ELECTRON DOSE NEAR THE VACUUM SURFACE AND THE UNDERLAYER: RESPONSE TO SINGLE CHANGES

Premises

• Depth z runs downward: vacuum for z < 0, resist for 0 < z < t, a semi-infinite underlayer for z > t. The EUV exposure is laterally uniform.
• The photon fluence Φ is the same at all depths, and all absorbed energy passes to electrons. The generation density g (energy per volume) is D₀ = μΦ in the resist and rD₀ in the underlayer. Here μ and μᵤ are the two absorption coefficients and r = μᵤ/μ. In vacuum g = 0.
• The energy leaves its point of generation upward or downward with equal probability and does not turn back. It is deposited after an exponentially distributed distance along z. The mean distance L, the blur length, is the same in both solids.
• Energy that reaches the vacuum is lost.

The dose (deposited energy per volume) is then

D(z) = ∫ K(z − z′) g(z′) dz′,  K(z) = exp(−|z|/L)/(2L).  (1)

Dose profile

K integrates to 1. Its weight beyond a plane at distance h is ½ exp(−h/L). If the generation beyond that plane is rD₀ instead of D₀,

D = D₀[1 + ((r − 1)/2) exp(−h/L)].  (2)

Vacuum is the case r = 0. Equation (1) is linear in g, so the corrections from the two faces add. With r now reserved for the underlayer,

D(z)/D₀ = 1 − ½ exp(−z/L) − ½(1 − r) exp(−(t − z)/L).  (3)

Put q = exp(−t/L). The top dose, the bottom dose and the mean over the film are

D(0)/D₀ = ½[1 − (1 − r)q],
D(t)/D₀ = ½(1 + r − q),
Dₘ/D₀ = 1 − (2 − r)(1 − q)L/(2t).  (4)

Baseline

A model of a tin-oxide resist on spin-on carbon has t = 20 nm and Φ = 30 mJ/cm². Assumed parameters: μ = 0.016 nm⁻¹, μᵤ = 0.004 nm⁻¹, L = 2 nm. All numbers below are the model's.

Then r = 0.25, q = 4.5 × 10⁻⁵ and D₀ = 30.0 eV/nm³. In units of D₀ the top dose is 0.500, the bottom dose 0.625 and the mean 0.913.

Question

Starting from the baseline each time, in which direction and by how much does the dose respond when

1. the underlayer absorption doubles;
2. the resist absorption doubles;
3. the blur length doubles;
4. the fluence rises by 5 %;
5. the surface returns part of the escaping energy;
6. the light is attenuated with depth?

1. Underlayer absorption doubled

Reasoning. At the bottom, half of the kernel lies in the underlayer. For q ≪ 1 the underlayer therefore supplies the share r/(1 + r) = 20.0 % of the dose there. Doubling μᵤ adds that share once more. The gain decays over L, so the mean gains about L/t times as much dose as the bottom.

Calculation. From (3), with Δr = r,

ΔD(z) = ½ D₀ Δr exp(−(t − z)/L).

The bottom dose rises by 20.0 % and the mean by 1.4 %. The gain at the top is q times the gain at the bottom.

A further increase to r = 1 removes the underlayer term from (3). At r = 2, (4) gives Dₘ = D₀ for any L: the inflow from below makes up for the losses through both faces.

2. Resist absorption doubled

Reasoning. The resist's own contribution doubles, while the underlayer's stays fixed. For q ≪ 1 the top is fed by the resist, so its dose doubles. The bottom dose grows by the smaller factor (2 + r)/(1 + r) = 1.80.

Calculation. D₀ doubles and r halves. By (4),

D(t) = ½Φ[μ(1 − q) + μᵤ].

The factors are 2.00 at the top, 1.80 at the bottom and 1.99 for the mean. The bottom gains dose but falls further behind the interior: D(t)/D₀ drops from 0.625 to 0.562.

Check: D is a sum of one term proportional to μ and one proportional to μᵤ. The gains in changes 1 and 2 must therefore add up to the baseline dose, and they do.

3. Blur length doubled

Reasoning. For r < 1 both corrections in (3) are negative and grow in size with L, so the dose falls throughout the resist. The face values depend on L through q alone and hardly move. Each depleted layer becomes twice as wide, so the mean deficit about doubles. The mid-plane lies in the exponential tails and should respond by a much larger factor.

Calculation. Doubling L turns q into √q. By (4) the mean deficit 1 − Dₘ/D₀ is multiplied by 2/(1 + √q) = 1.99, from 8.75 % to 17.4 %. By (3) the mid-plane deficit is

1 − D(t/2)/D₀ = ½(2 − r) exp(−t/(2L)).

It is multiplied by exp(t/(4L)) = 12.2, with the baseline L, from 0.59 % to 7.2 %. The bottom dose falls by 0.54 %.

These quantities depend on t and L through t/L. Halving the thickness has the same effect on them.

4. Fluence raised

Let the resist become insoluble where D reaches an assumed threshold Dc = 24 eV/nm³. At baseline D(t) < Dc < D(t/2), so an underexposed layer of thickness h₀ lies on the underlayer.

Reasoning. Raising Φ by the fraction f raises every dose by that fraction, so the layer thins. At the threshold crossing the dose gains fDc. By (2) the slope there is (D₀ − Dc)/L. To first order in f,

Δh₀ ≈ −fL Dc/(D₀ − Dc),

a thinning of 0.40 nm.

Calculation. Put θ = Dc/D₀ and y = exp(−h₀/L). Setting D = Dc in (3) gives

(1 − r)y² − 2(1 − θ)y + q = 0.

The larger root is the crossing nearer the underlayer:

h₀ = −L ln{[1 − θ + √((1 − θ)² − (1 − r)q)]/(1 − r)}.

θ falls from 0.801 to 0.763, and h₀ from 1.27 nm to 0.92 nm. The layer thins by 0.35 nm, or 28 %. It vanishes when D(t) = Dc, at

Φ = 2Dc/[μ(1 + r − q)] = 38.5 mJ/cm².

5. Partly reflecting surface

Let the surface send an assumed fraction p = 0.5 of the arriving energy back downward, with the same L.

Reasoning. The returned energy acts like a mirror-image source in the vacuum. For q ≪ 1 this amounts to r = p instead of r = 0 in (2). The top dose rises from ½D₀ to ½(1 + p)D₀, and the gain decays over L.

Calculation. By (1), the energy per area arriving at the surface is

J = ∫ ½ g(z′) exp(−z′/L) dz′ = L D(0),

with the baseline D(0). The returned part pJ deposits

ΔD(z) = (pJ/L) exp(−z/L) = p D(0) exp(−z/L).

The top dose rises by 50 %, to 0.750 D₀, and now exceeds the bottom dose. The mean gains pD(0)(1 − q)L/t, or 2.7 %.

6. Attenuated light

Let Φ be the fluence at z = 0, and put A = exp(−μt). The generation becomes D₀ exp(−μz) in the resist and rD₀A exp(−μᵤ(z − t)) in the underlayer.

Reasoning. Generation falls at every depth below the surface, so every dose falls. Each point is fed from within about L of itself. The top should lose about μL = 3.2 %, the bottom about 1 − A = 27.4 %, and the mean about 1 − √A = 14.8 %.

Calculation. Split (1) into the resist above z, the resist below z and the underlayer. With w = exp(−(t − z)/L) and μL ≠ 1,

D(z)/D₀ = [exp(−μz) − exp(−z/L)]/[2(1 − μL)] + [exp(−μz) − Aw]/[2(1 + μL)] + rAw/[2(1 + μᵤL)].

For μ, μᵤ → 0 at fixed r this returns to (3). The top loses 3.1 %, the bottom 25.6 % and the mean, by integration over the film, 14.6 %. The order of the faces reverses: the bottom, at 0.465 D₀, now receives less than the top, at 0.484 D₀.

Depth z runs from the vacuum surface to the underlayer in the plot, which compares the baseline dose with changes 3 and 6 at fixed t = 20 nm, Φ = 30 mJ/cm² and r = 0.25. Doubling L from 2 nm to 4 nm widens both depleted layers but hardly moves the face values, whereas attenuation tilts the profile and makes the bottom the least exposed point. Both changes thicken the layer on the underlayer in which the dose stays below Dc = 24 eV/nm³.

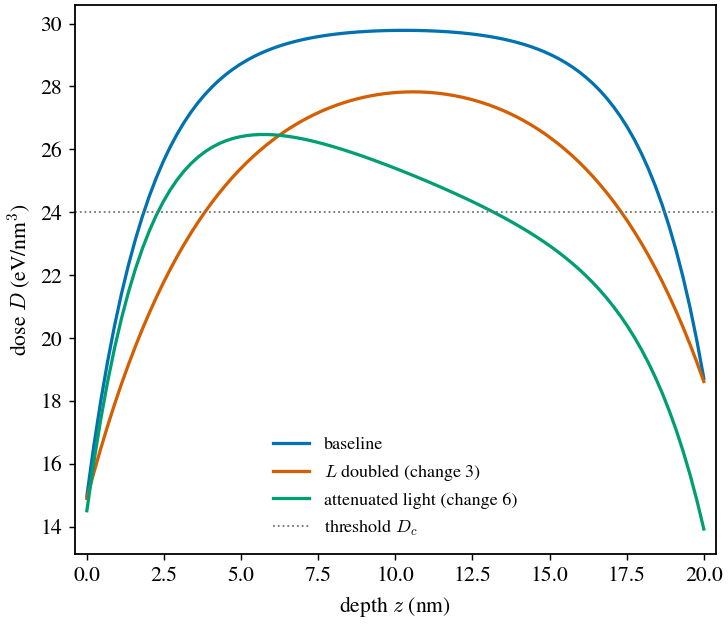

Doses compared, in eV/nm³

Case                    Top     Bottom  Mean
Baseline                15.0    18.7    27.3
1. μᵤ doubled           15.0    22.5    27.7
2. μ doubled            30.0    33.7    54.3
3. L doubled            14.9    18.6    24.8
4. Φ raised             15.7    19.7    28.7
5. Reflecting surface   22.5    18.7    28.1
6. Attenuated light     14.5    13.9    23.3